ENERGY OF A TWO-ELECTRON DIMER: RESPONSE FROM THE RETARDED CUMULANT

1. THE QUESTION

Model: two equal donors in a semiconductor, one orbital per donor, two electrons of opposite spin, temperature zero. The pair is treated as a Hubbard dimer:

H = −t ∑_σ (c†_1σ c_2σ + c†_2σ c_1σ) + U ∑_i n_i↑ n_i↓

Energies are counted from the donor orbital energy. The assumed hopping is t = 30 meV. The starting point is U/t = 1.

Question: the pair is changed in one respect at a time. How does its energy E respond, in sign and in size?

Change 1: U is doubled at fixed t.
Change 2: t is halved at fixed U.
Change 3: the sign of U is reversed.
Change 4: the two spins are made parallel.
Change 5: a repulsion V n_1 n_2 between the sites is added, with V = U/2.

The tool is an energy formula to first order in the excitation spectrum β of the retarded cumulant. It is derived first, then evaluated for the dimer, then used for the predictions.

2. CONVENTIONS AND PREMISES

- ħ = 1. Time is τ; the letter t is the hopping.
- Σ is the self-energy, ∑ a sum.
- k labels orbital and spin. Σ is diagonal in k.
- e_k: one-body energy. s_k: static part of Σ_k (Hartree plus exchange). Where the Hartree term cancels, s_k is the exchange part Σ_x,k.
- ε_k = e_k + s_k. Orbitals with ε_k < μ are called filled, those with ε_k > μ empty.
- β_k(ω) = −(1/π) Im Σ_k^R(ε_k + ω) ≥ 0. Its frequency is measured from ε_k.
- β_k has finite total weight and vanishes near ω = 0 and near ω = μ − ε_k.
- s_k and β_k are computed once, from the static reference state.

3. THE CUMULANT

Set z = ω − ε_k. Dyson's equation to first order in β:

G_k = 1/z + (1/z²) ∫ dω' β_k(ω')/(z − ω')

Partial fractions:

1/[z²(z − ω')] = (1/ω'²) [1/(z − ω') − 1/z] − 1/(ω' z²)

In time, 1/(z − ω') becomes −iθ(τ) exp[−i(ε_k + ω')τ], and 1/z² becomes −θ(τ) τ exp(−iε_k τ). The first-order term is therefore the zeroth-order G_k(τ) times

C_k(τ) = ∫ dω β_k(ω)/ω² [exp(−iωτ) + iωτ − 1]

The retarded cumulant form puts C_k into the exponent:

G_k(τ) = −iθ(τ) exp[−iε_k τ + C_k(τ)]

Two facts follow.

(a) Sum rules. C_k(0) = 0 and C_k'(0) = 0. Hence the spectral function A_k has

∫ A_k dω = 1, ∫ ω A_k dω = ε_k

The first moment does not depend on β.

(b) Satellites. To first order exp(C) = 1 + C. The term exp(−iωτ) in C places weight β_k(ω)/ω² at the energy ε_k + ω. The other two terms reduce the weight of the main peak and shift it by −∫ β_k/ω dω.

4. THE ENERGY FORMULA

Let H = H1 + H2, with H1 = ∑_k e_k n_k and H2 a pair interaction. Counting operators gives

∑_k ⟨c†_k [c_k, H]⟩ = ⟨H1⟩ + 2⟨H2⟩

The left side is ∑_k ∫_(ω<μ) ω A_k dω. Adding ⟨H1⟩ = ∑_k e_k n_k and halving gives the Galitskii–Migdal formula:

E = ½ ∑_k ∫_(ω<μ) (ω + e_k) A_k(ω) dω

Empty orbital. The main peak lies above μ, so its satellites with ω < μ − ε_k supply the occupied weight:

n_k = ∫_(ω<μ−ε_k) β_k/ω² dω

Their energy is ε_k + ω, so the orbital contributes

½ ∫_(ω<μ−ε_k) (2e_k + s_k + ω) β_k/ω² dω = n_k (e_k + s_k/2) + ½ ∫_(ω<μ−ε_k) β_k/ω dω

Filled orbital. The main peak lies below μ and is shifted by β. Summing the occupied part directly would require this shift. The sum rules avoid it: take the full moments and subtract what lies above μ.

n_k = 1 − ∫_(ω>μ−ε_k) β_k/ω² dω

∫_(ω<μ) ω A_k dω = ε_k − ∫_(ω>μ−ε_k) (ε_k + ω) β_k/ω² dω = ε_k n_k − ∫_(ω>μ−ε_k) β_k/ω dω

Adding both kinds of orbital:

E = ∑_k n_k (e_k + s_k/2) + W

W = ½ [ ∑_empty ∫_(ω<μ−ε_k) β_k/ω dω − ∑_filled ∫_(ω>μ−ε_k) β_k/ω dω ]

Sign of W. For an empty orbital μ − ε_k < 0, so ω < 0 throughout the integral. For a filled orbital μ − ε_k > 0, so ω > 0, and the integral carries a minus sign. Neither term can be positive.

Reading rule. Only the part of β_k that lies across μ from ε_k enters W. For a filled orbital, the energy carried by satellites below μ cancels against the change they make in the main peak.

The n_k in the first sum are the corrected occupations. Replacing them by 0 and 1 would drop a term of the same order as W.

5. THE DIMER

Orbitals: bonding b with e_b = −t, antibonding a with e_a = +t. Each spin sees half an electron of the other spin per site, so s_k = U/2 for both orbitals, and μ = U/2.

With N_σ = n_bσ + n_aσ and X_σ = b†_σ a_σ + a†_σ b_σ, the interaction is

(U/2) (N_↑ N_↓ + X_↑ X_↓)

The N term excites nothing. The X term moves one electron of each spin between b and a, with matrix element U/2.

Bonding orbital, second order in U: the added electron goes to a while an electron of the other spin is lifted from b to a. The energy is 2ε_a − ε_b = U/2 + 3t. Relative to ε_b = U/2 − t this is 4t:

β_b(ω) = (U²/4) δ(ω − 4t)

Antibonding orbital, by the mirrored process:

β_a(ω) = (U²/4) δ(ω + 4t)

Both peaks lie across μ from their orbitals, so both count fully. The weight transferred per orbital and spin is

a = (U/(8t))²

Numerically a = 0.0156 at the start. Thus n_b = 1 − a and n_a = a for each spin.

First sum of the energy formula:

2[(1 − a)(−t + U/4) + a(t + U/4)] = −2t + U/2 + K, with K = 4ta = U²/(16t)

K is the hopping energy lost by moving weight from b to a.

Second part: two orbitals and two spins give four equal terms −½(U²/4)/(4t), so

W = −U²/(8t), that is, K = −W/2

Result:

E = −2t + U/2 − U²/(16t)

The static energy is −2t + U/2. The correlation energy is E_c = K + W = −U²/(16t). Half of the gain W is paid back as lost hopping energy.

W also has a direct meaning. The interaction energy is ½ ∑_k ∫_(ω<μ) (ω − e_k) A_k dω = U/2 + W. With D = ∑_i ⟨n_i↑ n_i↓⟩ this reads UD = U/2 + W, so

D = ½ − U/(8t)

Repulsion lowers the double occupation below its static value ½.

6. PREDICTION BY REASONING

Two questions settle W: what happens to the strength of β, and what happens to its distance from ε_k? W scales as strength over distance. K scales as t times strength over distance squared. The static energy is added separately.

Change 1, U doubled. The strength of β is the square of U/2 and grows fourfold. The distance 4t stays. W, K and E_c all grow fourfold in size. The static energy rises by U/2, because two electrons on the same site now cost more. The correlation energy falls by 3U²/(16t). At U = t the rise wins, so E goes up, by less than the static estimate.

Change 2, t halved. The strength stays, the distance is halved. W doubles. The transferred weight a grows fourfold, but each unit of it costs half as much hopping energy, so K doubles too. E_c becomes twice as negative. The static energy rises by t, since half of the bonding energy is lost. At U = t the total goes up although the correlation energy goes down.

Changes 1 and 2 both double the ratio U/t, but lead to different energies. E/t depends on U/t alone, so every energy after change 2 is half of its counterpart after change 1.

Change 3, U reversed. β contains U². Strength, distance, W, K and E_c keep their values. The static term U/2 changes sign, so E falls by U. The double occupation moves to the other side of ½, because D − ½ is odd in U. The correlation energy stays negative for attraction as for repulsion.

Change 4, parallel spins. N_↑ and N_↓ are conserved, so each spin may have its own μ, and the formula holds spin by spin. Both ↑ orbitals are filled, both ↓ orbitals are empty. A dynamic self-energy for ↑ needs an excitation among ↓ electrons, and there are none. One for ↓ needs an excitation within the ↑ shell, which is full. Hence β = 0 and E_c = 0. The static part for ↑ vanishes too, and the one-body energies −t and +t cancel. E rises to zero.

Change 5, V added. With two electrons on two sites, either one site is doubly occupied or each site holds one electron. On these states n_1 n_2 = 1 − ∑_i n_i↑ n_i↓. Therefore

H(U, V) = V + H(U − V, 0)

The pair energy is that of a dimer with interaction U − V, shifted by V. The gain from avoiding double occupation shrinks, since the electrons repel on neighbouring sites as well. For V = U/2 the correlation energy drops to a quarter of its size. The static energy rises by V/2. Both effects raise E.

7. CALCULATION

All values in meV. "Static" is the energy without K and W.

Start: static -45.00; K 1.88; W -3.75; E = -46.88.

Change 1, U doubled: static -30.00; K 7.50; W -15.00; E = -37.50. Response of E: 9.38.

Change 2, t halved: static -15.00; K 3.75; W -7.50; E = -18.75. Response of E: 28.12.

Change 3, U reversed: static -75.00; K 1.88; W -3.75; E = -76.88. Response of E: -30.00.

Change 4, spins parallel: static, K, W and E all vanish. Response of E: 46.88.

Change 5, V = U/2 added: static -37.50; K 0.47; W -0.94; E = -37.97. Response of E: 8.91. Here K and W belong to the equivalent dimer with interaction U − V.

The signs agree with the reasoning: E rises in changes 1, 2, 4 and 5 and falls in change 3. Since t is assumed, these energies are the model's; their ratios to t follow from U/t and V/U alone.

8. SMALL CHANGES

Differentiating the result:

∂E/∂U = ½ − U/(8t) = D
∂E/∂t = −2 + U²/(16t²)

At U/t = 1 the slopes are 0.3750 and −1.9375. A small increase of U raises E, a small increase of t lowers it. The first slope equals the double occupation, as the Hellmann–Feynman theorem requires.

For the correlation energy alone, E_c ∝ U²/t. A small relative change of U changes E_c by twice that fraction; a small relative increase of t reduces the size of E_c by the same fraction. For a finite step the square must be kept: raising U by 10 percent increases the size of E_c by 21.0 percent.

9. CHECK BY DIAGONALISATION

One ↑ and one ↓ electron on two sites span four states. Diagonalising H there gives the lowest energy

E_exact = ½ [U − √(U² + 16t²)]

Expanding in U reproduces −2t + U/2 − U²/(16t), so the first-order formula gives the correct coefficient of U². A wrong factor in K or W would break this agreement.

Exact energies in meV:

Start: -46.85
Change 1: -37.08
Change 2: -18.54
Change 3: -76.85
Change 4: zero
Change 5: -37.97

Exact responses in meV: 9.76 for change 1, 28.31 for change 2, -30.00 for change 3, 46.85 for change 4 and 8.88 for change 5.

10. KEEPING THE WHOLE EXPONENTIAL

The same β can be used without expanding exp(C). For the bonding orbital

exp(C_b) = exp(−a + 4iatτ) ∑_n (aⁿ/n!) exp(−4intτ), n = 0, 1, 2, …

The peaks lie at ε_b − 4at + 4nt with Poisson weights exp(−a) aⁿ/n!. If a < 3/4, the main peak n = 0 lies below μ and all others lie above. The antibonding spectrum is the mirror image about μ: its main peak lies above μ and all its satellites lie below.

The Galitskii–Migdal formula then uses

bonding: n_b = exp(−a), at energy ε_b − 4at
antibonding: n_a = 1 − exp(−a), with first moment ε_a − exp(−a)(ε_a + 4at)

The antibonding value is again the full first moment minus the unoccupied part. Summing over spins:

E_cum = U/2 + 2t − 4t exp(−a)(1 + 2a)

To compare the three energies, expand each in a, using U² = (8t)²a under the square root:

first order: U/2 − 2t − 4ta
whole cumulant: U/2 − 2t − 4ta + 6ta² + …
exact: U/2 − 2t − 4ta + 4ta² + …

The leading error is −4ta² for the first-order formula and +2ta² for the whole cumulant. The first lies too low, the second too high, by half as much at this order.

Start: the first-order error is −0.0284 meV, that of the whole cumulant 0.0152 meV.
Change 1: the errors are −0.418 meV and 0.261 meV.

Doubling U multiplies a by four and the leading errors by sixteen. At fixed t the first-order correlation energy grows as a, its leading error as a², and the ratio of error to correlation energy as a.

U/t is varied at fixed t = 30 meV, and the energy minus its static part −2t + U/2 is plotted for the first-order formula, the whole cumulant and the exact result. The three curves merge at small U/t and separate as it grows, with the first-order curve below the exact one and the whole cumulant above it.

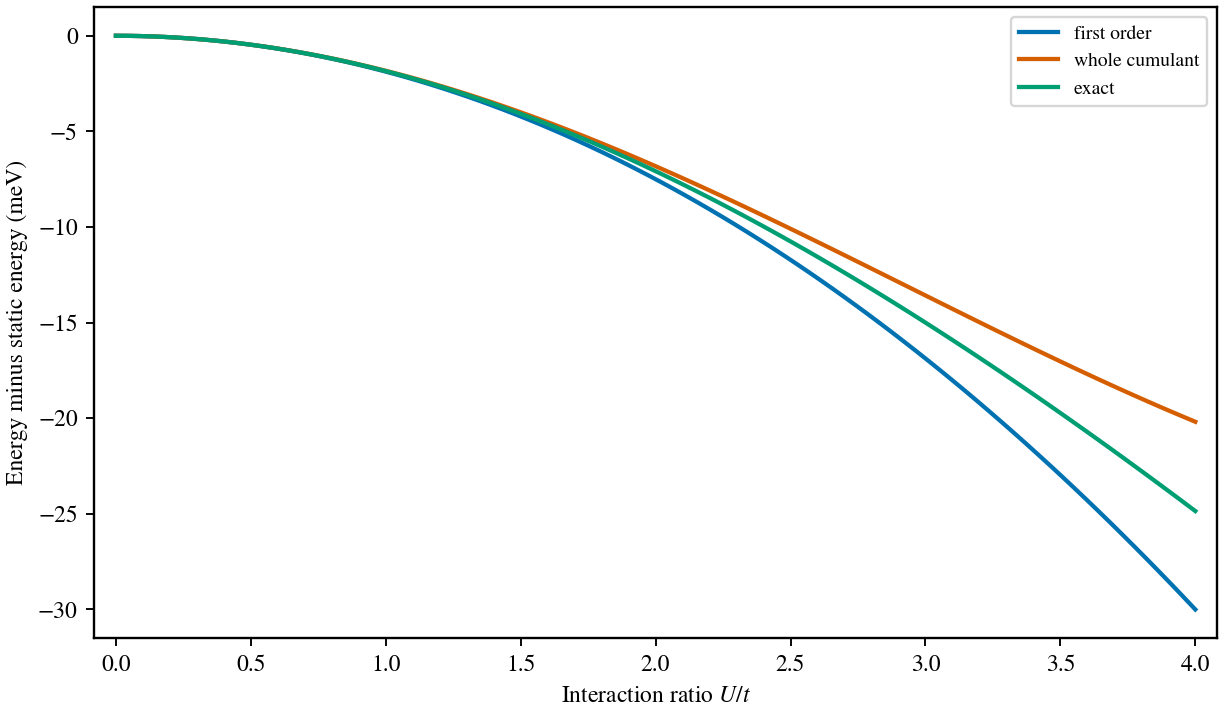

11. SUMMARY OF THE RESPONSE

- Stronger U at fixed t: more weight in β, E_c more negative as U².
- Weaker t at fixed U: β closer to ε_k, E_c more negative as 1/t.
- Reversed U: same β, same E_c; the response is static.
- Parallel spins: no β, no E_c.
- Added V < U: β weakened to that of U − V, E_c less negative as (U − V)².

These statements hold to first order in β, for two electrons at temperature zero, with μ in the gap.